\section*{Appendix: Desorption parameters from the HD line of a mixed H and D layer}

\subsection*{Model and data}

A Pd(100) terrace carries H and D adatoms with coverages $\theta_{\rm H}$ and $\theta_{\rm D}$ per adsorption site, and $\theta=\theta_{\rm H}+\theta_{\rm D}$. The model assumes random mixing, no readsorption and no loss other than recombination. All isotopic pairs share one coefficient $k_2=\nu\exp(-E/k_BT)$, with constant $E$ and $\nu$. The molecules H$_2$, HD and D$_2$ leave at rates per site $k_2\theta_{\rm H}^2/2$, $k_2\theta_{\rm H}\theta_{\rm D}$ and $k_2\theta_{\rm D}^2/2$. Then $d\theta_{\rm H}/dt=-k_2\theta_{\rm H}\theta$, and likewise for D, so the fraction $x=\theta_{\rm H}/\theta$ stays constant and
\begin{equation}
-\frac{d\theta}{dt}=k_2\theta^2,\qquad r_{\rm HD}=x(1-x)\,k_2\theta^2 .
\label{eq:rate}
\end{equation}
The signal is taken proportional to the HD rate $r_{\rm HD}$, and the temperature rises at $\beta=2$ K/s.

The following readings are made for this exercise, so the parameters inferred from them describe the model layer. They are the initial coverage $\theta_0$, the peak temperature $T_p$ and the full width at half maximum $W$.
\begin{center}
\begin{tabular}{cccc}
Run & $\theta_0$ & $T_p$ (K) & $W$ (K)\\
\hline
A & 0.40 & 339.3 & 36.4\\
B & 0.10 & 354.1 & 40.1
\end{tabular}
\end{center}
The standard errors are independent: 0.3 K in $T_p$, 0.5 K in $W$, and a relative error of 0.03 in $\theta_0$. The ramp rate is taken as free of error. The problem is to find $E$, $\nu$ and their uncertainties.

\subsection*{Line shape}

With the start of the ramp placed at $T=0$, Eq.~\eqref{eq:rate} integrates to
\begin{equation}
\frac1\theta=\frac1{\theta_0}+\frac1\beta\int_0^T k_2(T')\,dT' .
\label{eq:cover}
\end{equation}
Setting $d(k_2\theta^2)/dT=0$ gives, for the coverage $\theta_p$ at the peak,
\begin{equation}
\frac{2k_2(T_p)\,\theta_p}{\beta}=\frac{\epsilon}{T_p},\qquad \epsilon=\frac{E}{k_BT_p}.
\label{eq:peak}
\end{equation}
The variable $u=\epsilon(1-T_p/T)$ gives $k_2=k_2(T_p)e^u$ and $dT=(T_p/\epsilon)(1-u/\epsilon)^{-2}du$. The coverage and the signal $y$, normalised to its maximum, therefore obey
\begin{equation}
\frac{\theta_p}{\theta}=1+\frac12\int_0^u\frac{e^v\,dv}{(1-v/\epsilon)^2},\qquad y=e^u\left(\frac{\theta}{\theta_p}\right)^2 ,
\label{eq:shape}
\end{equation}
from which $x$ has dropped out. Letting $u\to-\infty$ and expanding for $\epsilon\gg1$ yields
\begin{equation}
\frac{\theta_p}{\theta_0}=1-\frac12\int_0^\infty\frac{e^{-v}\,dv}{(1+v/\epsilon)^2}=\frac12+\frac1\epsilon+O(\epsilon^{-2}).
\label{eq:half}
\end{equation}
To leading order the peak lies at half the initial coverage.

Define $z=\epsilon(T-T_p)/T_p$, so that $u=z/(1+z/\epsilon)$. For $\epsilon\to\infty$ at fixed $z$, Eq.~\eqref{eq:shape} gives $\theta_p/\theta=(1+e^z)/2$ and the symmetric line
\begin{equation}
y=\mathrm{sech}^2\frac z2=\mathrm{sech}^2\!\left[\frac{E\,(T-T_p)}{2k_BT_p^2}\right],
\label{eq:sech}
\end{equation}
with half-height points at $z=\pm z_0$, where $z_0=2\ln(1+\sqrt2)$.

At the next order, $u=z-z^2/\epsilon$ and $\theta_p/\theta=(1+e^u)/2+[(u-1)e^u+1]/\epsilon$. Hence
\begin{equation}
\ln y=\ln\mathrm{sech}^2\frac z2+\frac{(z^2-2z+4)\tanh(z/2)-2z}{\epsilon}+O(\epsilon^{-2}).
\end{equation}
The first term has slope $-\tanh(z/2)$, equal to $\mp1/\sqrt2$ at $\pm z_0$, so the half-height points move to
\begin{equation}
z_\pm=\pm z_0\left(1-\frac2\epsilon\right)+\frac{z_0^2-2\sqrt2\,z_0+4}{\epsilon}+O(\epsilon^{-2}).
\end{equation}
The common shift cancels in the width $W=(z_+-z_-)T_p/\epsilon$.

\subsection*{Inversion and propagation of errors}

Solving the width relation for $\epsilon$, and combining Eqs.~\eqref{eq:peak} and \eqref{eq:half}, gives with the first corrections retained
\begin{equation}
\epsilon=\frac{2z_0T_p}{W}-2,\qquad E=\epsilon k_BT_p,\qquad \nu=\frac{\beta\,\epsilon^2e^{\epsilon}}{\theta_0T_p(\epsilon+2)} .
\label{eq:inverse}
\end{equation}
Small errors in the readings change $\epsilon$ by $\delta\epsilon=(\epsilon+2)(\delta T_p/T_p-\delta W/W)$. With $a=\epsilon+3+4/\epsilon$, logarithmic differentiation then gives
\begin{equation}
\frac{\delta E}{E}=\left(2+\frac2\epsilon\right)\frac{\delta T_p}{T_p}-\left(1+\frac2\epsilon\right)\frac{\delta W}{W},
\end{equation}
\begin{equation}
\delta\ln\nu=(a-1)\frac{\delta T_p}{T_p}-a\,\frac{\delta W}{W}-\frac{\delta\theta_0}{\theta_0}.
\end{equation}
Independent contributions add in quadrature, with these results:
\begin{center}
\begin{tabular}{cccc}
Run & $\epsilon$ & $E$ (eV) & $\log_{10}(\nu/\mathrm{s}^{-1})$\\
\hline
A & 30.9 & $0.902\pm0.013$ & $13.03\pm0.20$\\
B & 29.1 & $0.889\pm0.012$ & $12.84\pm0.18$
\end{tabular}
\end{center}
The two runs agree within their combined errors. Using the width of Eq.~\eqref{eq:sech} without correction would raise $E$ by $2k_BT_p$, which for run A is 0.058 eV, more than four standard errors. Inserting the parameters of run A into the unexpanded Eqs.~\eqref{eq:rate} and \eqref{eq:cover} returns $T_p=339.35$ K and $W=36.51$ K. Both differ from the readings by less than a third of a standard error.

Inserting the parameters of run A into the unexpanded equations also gives the whole HD line, plotted here for $\theta_0=0.40$ and $\beta=2$ K/s beside the symmetric line of Eq.~\eqref{eq:sech} with the same $E=0.902$ eV and with $T_p=339.3$ K. The full line lies below the symmetric one on the cold side and above it in the hot tail. At half height it is 36.5 K wide against 38.8 K for the symmetric line, which is why the uncorrected width relation overestimates $E$.

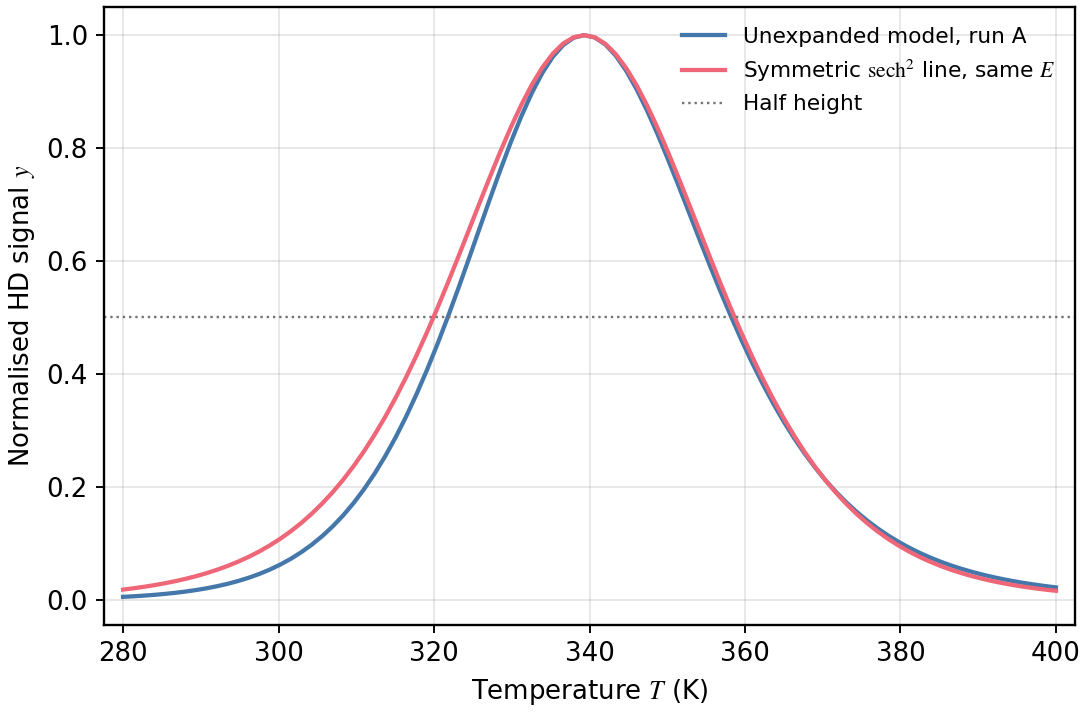

The covariance of $E$ and $\ln\nu$ is the sum, over the readings, of the product of the two sensitivities and the variance of the reading. For run A the correlation coefficient is 0.996. The correlated errors largely cancel in $k_2$, evaluated at a fixed temperature equal to the reading of $T_p$:
\begin{equation}
\delta\ln k_2=\delta\ln\nu-\epsilon\frac{\delta E}{E}
=-\left(\epsilon-\frac4\epsilon\right)\frac{\delta T_p}{T_p}-\left(1+\frac4\epsilon\right)\frac{\delta W}{W}-\frac{\delta\theta_0}{\theta_0}.
\end{equation}
Run A thus fixes this coefficient to 4.3\%, while $\nu$ is uncertain by a factor of 1.6.

\subsection*{Check from the peak shift}

Equations~\eqref{eq:peak} and \eqref{eq:half} make $\theta_0T_p^2e^{-\epsilon}(1+2/\epsilon)$ the same in both runs, to the order retained. The ratio of the two expressions gives an energy that does not use the widths, with a relative truncation error of order $\epsilon^{-2}$:
\begin{equation}
E_s=\frac{k_BL}{1/T_{p,A}-1/T_{p,B}},\qquad L=\ln\frac{\theta_{0,A}T_{p,A}^2}{\theta_{0,B}T_{p,B}^2}.
\end{equation}
With $\epsilon_i=E_s/k_BT_{p,i}$, its variation is
\begin{equation}
L\,\frac{\delta E_s}{E_s}=\frac{\delta\theta_{0,A}}{\theta_{0,A}}-\frac{\delta\theta_{0,B}}{\theta_{0,B}}+(\epsilon_A+2)\frac{\delta T_{p,A}}{T_{p,A}}-(\epsilon_B+2)\frac{\delta T_{p,B}}{T_{p,B}} .
\end{equation}
The readings give $E_s=0.91\pm0.04$ eV. This value is less precise than either result from the widths, and both of those lie within its standard error.